In a doped fluorite oxide, an oxygen vacancy bound to a dopant forms a dipole. A field aligns many such dipoles, and cooling freezes them. With the field off and the electrodes short-circuited, heating at a constant rate $b$ then releases a current. The curves are calculated for identical, independent dipoles with a chosen jump barrier $E=0.65$ eV.

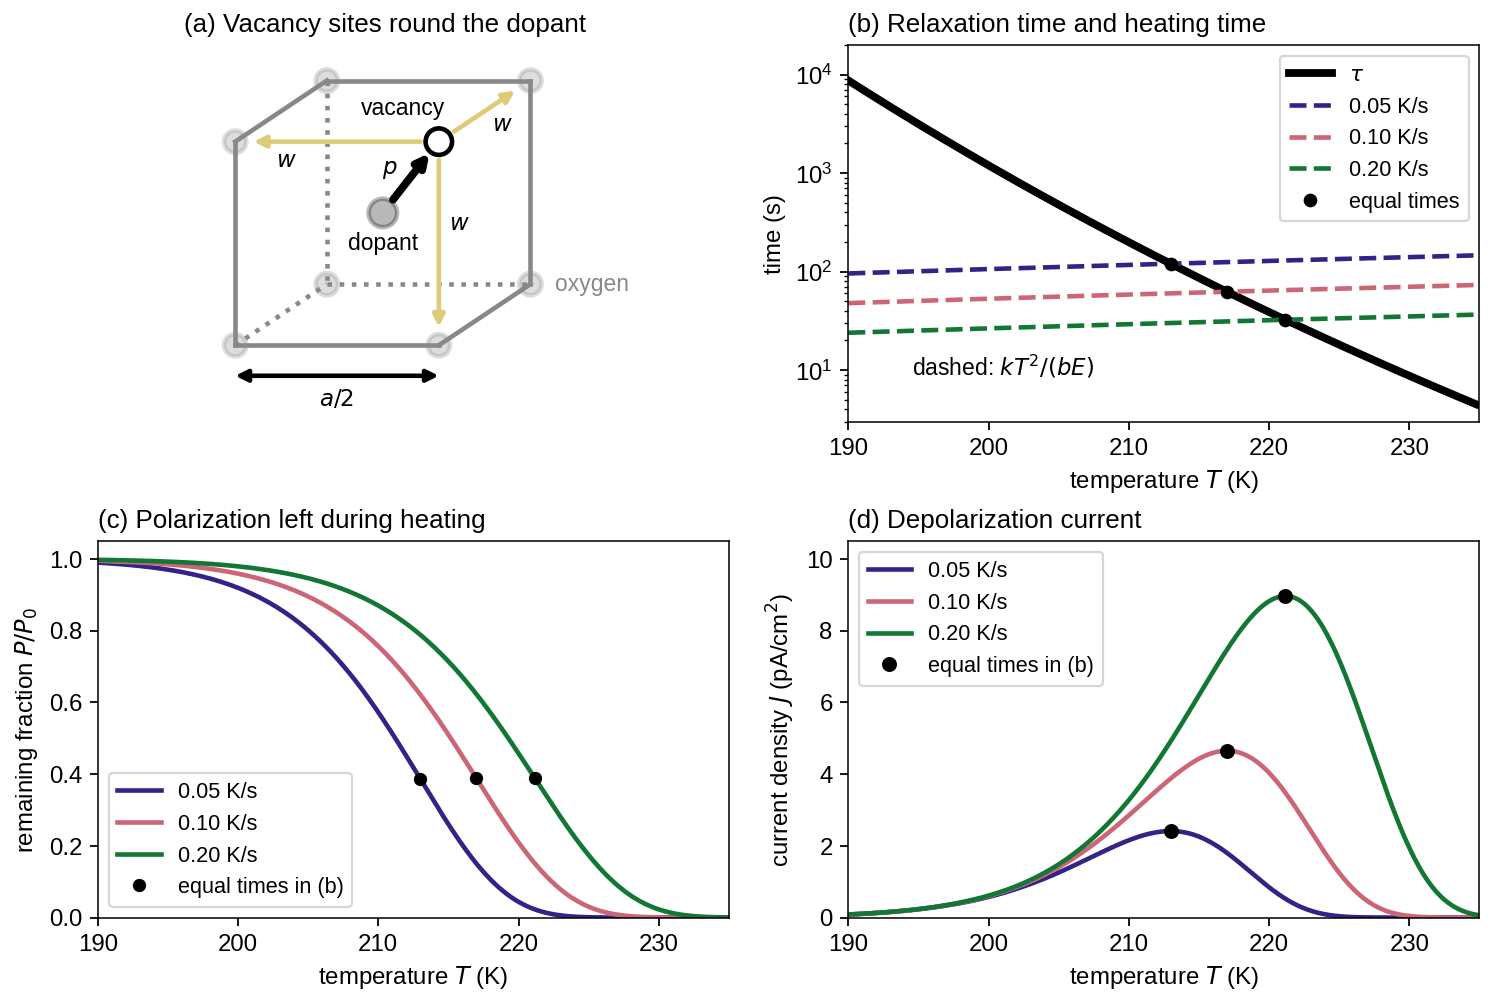

Panel (a) supplies the first clock. Each jump, at rate $w$, reverses one component of the dipole moment $p$, so the mean moment decays with relaxation time $\tau=1/(2w)$.

Panel (b) adds a second clock, $kT^2/(bE)$: the time in which heating shortens $\tau$ by a factor of about $e$ ($k$ is Boltzmann's constant). The current density is $J=P/\tau$, where $P$ is the remaining polarization. Left of a crossing, jumps quicken faster than $P$ drains away, and $J$ rises; to the right, it falls. The crossing sets the peak.

Panel (c) shows what is left to release at that moment. Compare the heights of the three dots: peak currents can differ appreciably only through $\tau$.

Panel (d) lets you test this. From blue to green, $b$ quadruples. Flat dashed lines in (b) would make the peak four times as high; because they climb, the ratio must fall slightly short. Read off the two maxima and divide.